# Finding the density of gas X

The RPA correlation energy of a uniform electron gas, split by wave number, is plotted for three densities. Gas X has lost its label. I want its $r_s$, the radius in bohr of a sphere holding one electron on average.

On the right of panel (b) all three curves merge, so that side can't tell me the density. The left flanks are well separated.

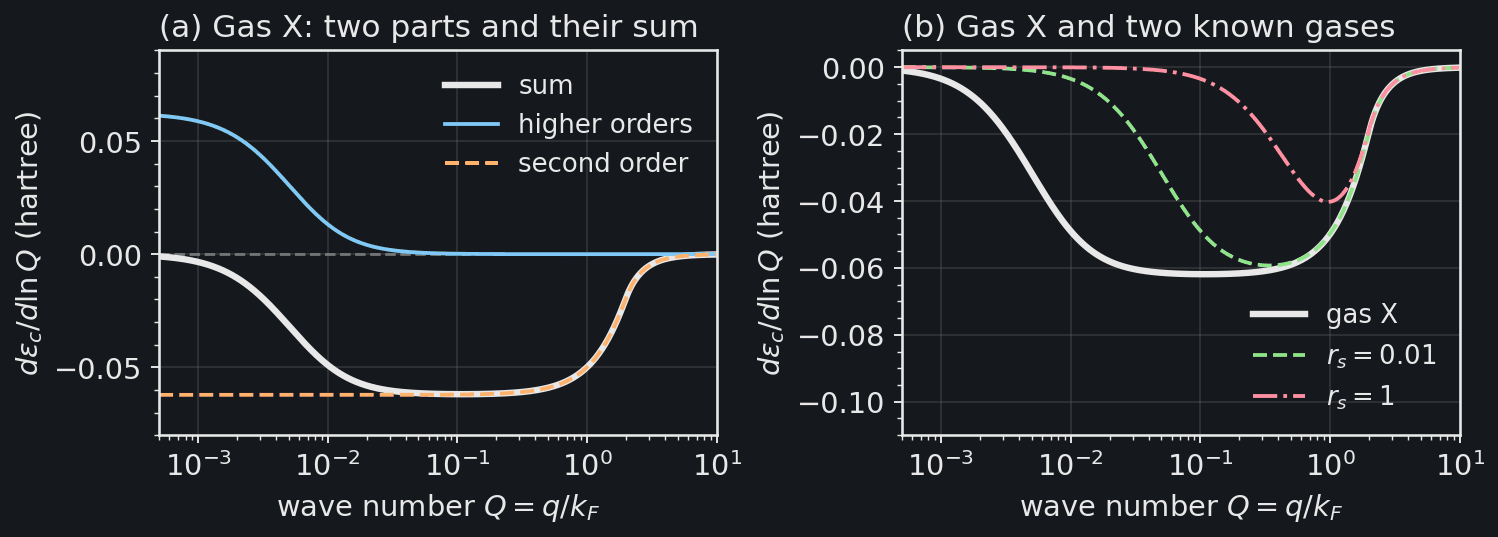

Panel (a) suggests why. Towards small $Q$ the orange second-order part stays flat, while the blue higher orders rise and cancel it. That is screening, and it sets in around $Q^2\approx0.66\,r_s$. So a flank's position should scale as $\sqrt{r_s}$.

Test this on the known gases first. From green to pink, $r_s$ grows 100 times, so the flank should move right by $\sqrt{100}=10$, one decade. Following the $-0.02$ gridline between their left flanks, I find just that.

Now white against green, on the same gridline: again one decade, this time to the left. Hence

$$r_s\approx\frac{0.01}{10^2}=10^{-4}.$$

This is a model gas: with $k_F=1.92/r_s\approx19\,000$ in atomic units, against 137 for the speed of light, real electrons would be highly relativistic, which this calculation leaves out.